# Range parameter and interlayer dispersion in the axial-orbital model of La₂CuO₄

## The model

Each copper site of a square CuO₂ plane carries a $d_{x^2-y^2}$ orbital (energy $\varepsilon_d$) and a $4s$-like axial orbital ($\varepsilon_s$). The oxygens on the $x$ and $y$ bonds carry $p_x$ and $p_y$ (both $\varepsilon_p$). The orbitals are orthonormal, and within a plane hopping connects copper to neighbouring oxygen only. With $k_x,k_y$ in units of the inverse Cu–Cu spacing, and a factor $i$ absorbed in the $p$ Bloch sums, the couplings are

$$H_{dx}=2t_{pd}\sin\tfrac{k_x}{2},\quad H_{dy}=-2t_{pd}\sin\tfrac{k_y}{2},\quad H_{sx}=2t_{sp}\sin\tfrac{k_x}{2},\quad H_{sy}=2t_{sp}\sin\tfrac{k_y}{2}.$$

The minus sign is the sign change of $d_{x^2-y^2}$ between the axes. Take $\varepsilon_p<\varepsilon_F<\varepsilon_s$ and $2\varepsilon_F>\varepsilon_d+\varepsilon_p$, and define at the Fermi energy

$$d=\frac{(\varepsilon_F-\varepsilon_d)(\varepsilon_F-\varepsilon_p)}{(2t_{pd})^2},\qquad s=\frac{(\varepsilon_s-\varepsilon_F)(\varepsilon_F-\varepsilon_p)}{(2t_{sp})^2},\qquad r=\frac{1}{2(1+s)}.$$

Since $s>0$, $r$ lies between 0 and 1/2.

Let $D(\mathbf k)$ be the value that $d$ must have, by tuning $\varepsilon_d$, for a state at $\mathbf k$ to sit at $\varepsilon_F$. For the actual $\varepsilon_d$, the Fermi contour is $D(\mathbf k)=d$. Holding $s$ at its Fermi-level value and linearising $d(\varepsilon)$ gives the band

$$\varepsilon(\mathbf k)=\varepsilon_F+\frac{D(\mathbf k)-d}{d'},\qquad d'=\frac{2\varepsilon_F-\varepsilon_d-\varepsilon_p}{(2t_{pd})^2}.$$

Hoppings are defined by

$$\varepsilon=\text{const}-2t(\cos k_x+\cos k_y)+4t'\cos k_x\cos k_y-2t''(\cos 2k_x+\cos 2k_y).$$

For interlayer motion, let axial orbitals in adjacent planes be coupled by an amplitude $-t_z$. This replaces $\varepsilon_s$ by $\varepsilon_s-T_{\mathbf k}$. With plane spacing $c'$:

- Planes stacked directly above each other: $T_{\mathbf k}=2t_z\cos k_zc'$.
- Neighbouring planes shifted by half a cell along both $x$ and $y$, each copper having eight interplane neighbours: $T_{\mathbf k}=8t_z\cos\frac{k_x}{2}\cos\frac{k_y}{2}\cos k_zc'$.

In both cases $s$ becomes $s-\delta$, with $\delta=T_{\mathbf k}(\varepsilon_F-\varepsilon_p)/(2t_{sp})^2$.

## Route 1: fold down the orbitals

Write $u=\frac12(\cos k_x+\cos k_y)$ and $v=\frac12(\cos k_x-\cos k_y)$.

**Predict:** after the oxygens are eliminated, which of $u$ and $v$ controls the $d$–$s$ coupling?

Eliminating the $p$ amplitudes at $\varepsilon_F$ produces sums and differences of $\sin^2(k_x/2)$ and $\sin^2(k_y/2)$, equal to $1-u$ and $-v$:

$$\tilde H_{dd}=\varepsilon_d+\frac{4t_{pd}^2(1-u)}{\varepsilon_F-\varepsilon_p},\quad \tilde H_{ss}=\varepsilon_s+\frac{4t_{sp}^2(1-u)}{\varepsilon_F-\varepsilon_p},\quad \tilde H_{ds}=-\frac{4t_{pd}t_{sp}\,v}{\varepsilon_F-\varepsilon_p}.$$

So $v$ controls it. The condition $(\varepsilon_F-\tilde H_{dd})(\varepsilon_F-\tilde H_{ss})=\tilde H_{ds}^2$, multiplied by $(\varepsilon_F-\varepsilon_p)^2/(16t_{pd}^2t_{sp}^2)$, reads

$$\bigl[d-(1-u)\bigr]\bigl[-s-(1-u)\bigr]=v^2.$$

Solving for $d$ and using $1+s=1/(2r)$,

$$D=1-u-\frac{v^2}{1-u+s}=1-u-\frac{2r\,v^2}{1-2ru}.$$

**Predict:** which hoppings does $v^2$ contain?

To first order in $r$, $D=1-u-2rv^2$. Using $\cos^2k=\frac12(1+\cos2k)$,

$$D=1-\frac r2-\frac12(\cos k_x+\cos k_y)+r\cos k_x\cos k_y-\frac r4(\cos2k_x+\cos2k_y).$$

Dividing by $d'$ and comparing with the definition of the hoppings,

$$t=\frac{1}{4d'},\qquad t'=\frac{r}{4d'},\qquad t''=\frac{r}{8d'},$$

$$\boxed{\frac{t'}{t}= r,\qquad \frac{t''}{t'}=\frac12\qquad\text{(leading order in } r)}$$

The next term of $D$, $-4r^2uv^2$, contributes $-\frac{r^2}{8}(\cos k_x+\cos k_y)$. It contributes nothing to $t'$ or $t''$, because it changes sign when both $k_x$ and $k_y$ are raised by $\pi$. Through this order $t=(1+r^2/4)/(4d')$.

**Predict:** where in the plane does interlayer hopping vanish?

Replace $s$ by $s-\delta$ and expand to first order in $\delta$:

$$\Delta D=-\frac{\delta\,v^2}{(1-u+s)^2}=-\frac{\delta\,r^2(\cos k_x-\cos k_y)^2}{(1-2ru)^2}.$$

Dividing by $d'=1/(4t)$, with $t$ at leading order, and keeping the lowest power of $r$,

$$\boxed{\Delta\varepsilon=-4t\,r^2\,\delta\,(\cos k_x-\cos k_y)^2}$$

The shift vanishes on the diagonals $k_x=\pm k_y$. For shifted planes, $\delta$ supplies the further factor $\cos\frac{k_x}{2}\cos\frac{k_y}{2}$.

## Route 2: symmetry points and perturbation theory

This route starts again from the four-orbital model and uses no folded Hamiltonian.

**Predict:** on the diagonal $k_x=k_y=k$, can $d$ mix with $s$?

Exchanging $x$ and $y$ leaves $\mathbf k$ unchanged. The $d$ orbital is odd and $s$ is even, so they do not mix. The $d$ orbital couples only to $(p_x-p_y)/\sqrt2$, with matrix element $2\sqrt2\,t_{pd}\sin(k/2)$. The two-level condition gives $D=2\sin^2(k/2)$.

At $(\pi,0)$, $p_y$ drops out. The amplitudes obey

$$(\varepsilon_F-\varepsilon_d)c_d=2t_{pd}c_p,\quad(\varepsilon_F-\varepsilon_s)c_s=2t_{sp}c_p,\quad(\varepsilon_F-\varepsilon_p)c_p=2t_{pd}c_d+2t_{sp}c_s.$$

Eliminating them gives $1=1/D-1/s$, so $D=s/(1+s)=1-2r$.

Now require the three-hopping form, written as $d'\times$ hopping with constant $E_0$, to reproduce $D$ at four points:

| Point | Three-hopping form | $D$ |
|---|---|---|
| $(0,0)$ | $E_0-4d't+4d't'-4d't''$ | $0$ |
| $(\pi,\pi)$ | $E_0+4d't+4d't'-4d't''$ | $2$ |
| $(\pi,0)$ | $E_0-4d't'-4d't''$ | $1-2r$ |
| $(\pi/2,\pi/2)$ | $E_0+4d't''$ | $1$ |

**Predict:** which combinations isolate each hopping?

- Second row minus first: $8d't=2$.
- Mean of the first two rows minus the third: $8d't'=2r$.
- The same mean minus the fourth: $4d't'-8d't''=0$.

Hence $t'/t=r$ and $t''/t'=1/2$, without an expansion in $r$.

For the interlayer term, lower $\varepsilon_s$ by $T$ and ask how far $\varepsilon_d$ must rise to keep the state at $\varepsilon_F$. First-order perturbation theory requires $\Delta\varepsilon_d\,c_d^2=T\,c_s^2$, so

$$\Delta D=-\delta\,q^2,\qquad q=\frac{t_{sp}c_s}{t_{pd}c_d}.$$

**Predict:** what is the simplest form of $q(\mathbf k)$?

The ratio is periodic, even in $k_x$ and in $k_y$, and odd under their exchange. Its lowest allowed harmonic is $q=\alpha(\cos k_x-\cos k_y)$. At $(\pi,0)$ the amplitude equations give $q=-D/s=-2r$, while the bracket equals $-2$. Therefore $\alpha=r$ and

$$\Delta D=-\delta\,r^2(\cos k_x-\cos k_y)^2.$$

Division by $d'=1/(4t)$ reproduces the boxed interlayer result.

## Put in numbers

For La₂CuO₄ take the stated value $r=$ 0.17, which requires $s=$ 1.94. The remaining inputs are assumed model parameters: $\varepsilon_F-\varepsilon_p=$ 4 eV, $\varepsilon_d-\varepsilon_p=$ 1.8 eV, $t_{pd}=$ 1.6 eV, $t_{sp}=$ 2.3 eV and $t_z=$ 0.1 eV. The axial level then lies 10.3 eV above $\varepsilon_F$.

The leading-order hoppings of this model are $t=$ 0.413 eV, $t'=$ 0.0702 eV and $t''=$ 0.0351 eV. Projecting the unexpanded $D(\mathbf k)$ on its cosines instead gives $t'/t=$ 0.1687 and $t''/t'=$ 0.5001.

For shifted planes, at $(2\pi/3,0)$ and $k_z=0$, $T_{\mathbf k}=4t_z$. The boxed formula gives $\Delta\varepsilon=$ −8.12 meV; retaining the denominator $(1-2ru)^2$ gives −9.70 meV. At $k_zc'=\pi$ the shift has the opposite sign.

The shift vanishes at both ends of the line from $(0,0)$ to $(\pi,0)$ and is strongest near $k_x=2\pi/3$; retaining the denominator deepens it in between. The curves show $\Delta\varepsilon$ for shifted planes at $k_y=k_z=0$, with $r=$ 0.17, $t_z=$ 0.1 eV and the other parameters as above.

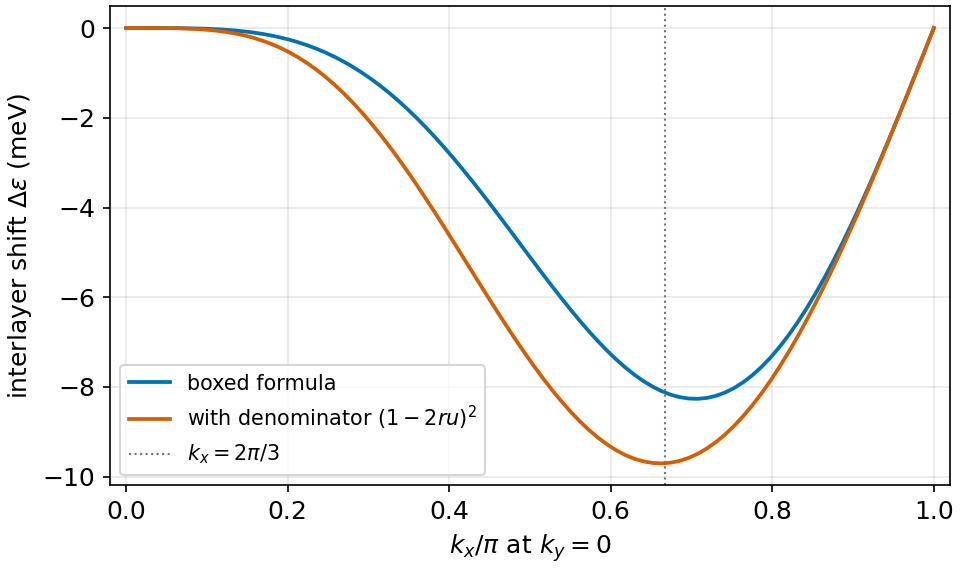

## What each route assumes

**Both routes** assume the four-orbital basis, no direct oxygen–oxygen hopping, interlayer coupling through the axial orbitals alone, $s$ and $\delta$ held at their Fermi-level values, $d(\varepsilon)$ linearised, and first order in $\delta$.

**Route 1** also expands in $r$. Its hoppings are the leading Fourier coefficients of the band.

**Route 2** also assumes that three hoppings represent the band, fixed by matching at four points, and that $q$ consists of its lowest harmonic. Its hoppings are interpolation coefficients, which agree with the Fourier coefficients at leading order in $r$.